# Reading a layer's period from its innermost spot

At normal incidence, a diffracted electron beam leaves a surface at angle $\theta$ from the normal when

$$E=27.2\ \mathrm{eV}\,\frac{G^2}{2\sin^2\theta},$$

where $G$ is the length of the spot's reciprocal vector in bohr$^{-1}$. On a logarithmic energy axis, changing $G$ shifts the curve vertically without bending it. The hidden length is therefore in the height.

The dots are calculated for an unnamed layer X with a square net, on a square substrate of period 5 bohr.

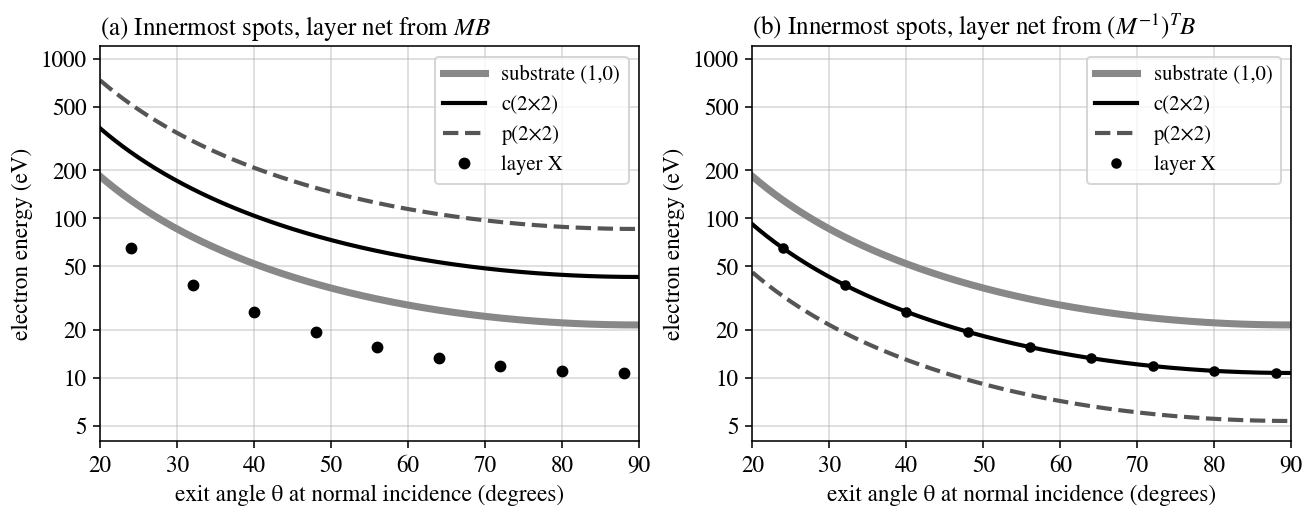

## From height to period

Follow the dots to the right edge, where $\sin\theta\to1$. They level off near 11 eV, so

$$G\approx\sqrt{\frac{2\times11}{27.2}}\approx0.90\ \mathrm{bohr}^{-1},\qquad \frac{2\pi}{G}\approx7.0\ \mathrm{bohr}.$$

This is the side of X's primitive cell. Which layer has it? Find the curve in (b) that carries the dots.

Panel (a) offers no such curve: both layer curves lie above the grey one, the dots below. There the matrix $M$, which builds the layer's vectors from the substrate's, also multiplies the substrate's reciprocal vectors $B$. But each layer vector must have scalar product $2\pi$ with its own reciprocal vector and 0 with the other. This requires the inverse transpose used in (b), and a longer period then gives a shorter $G$.

One spot fixes one length. Had the net been allowed to be rectangular, the second side would need another spot.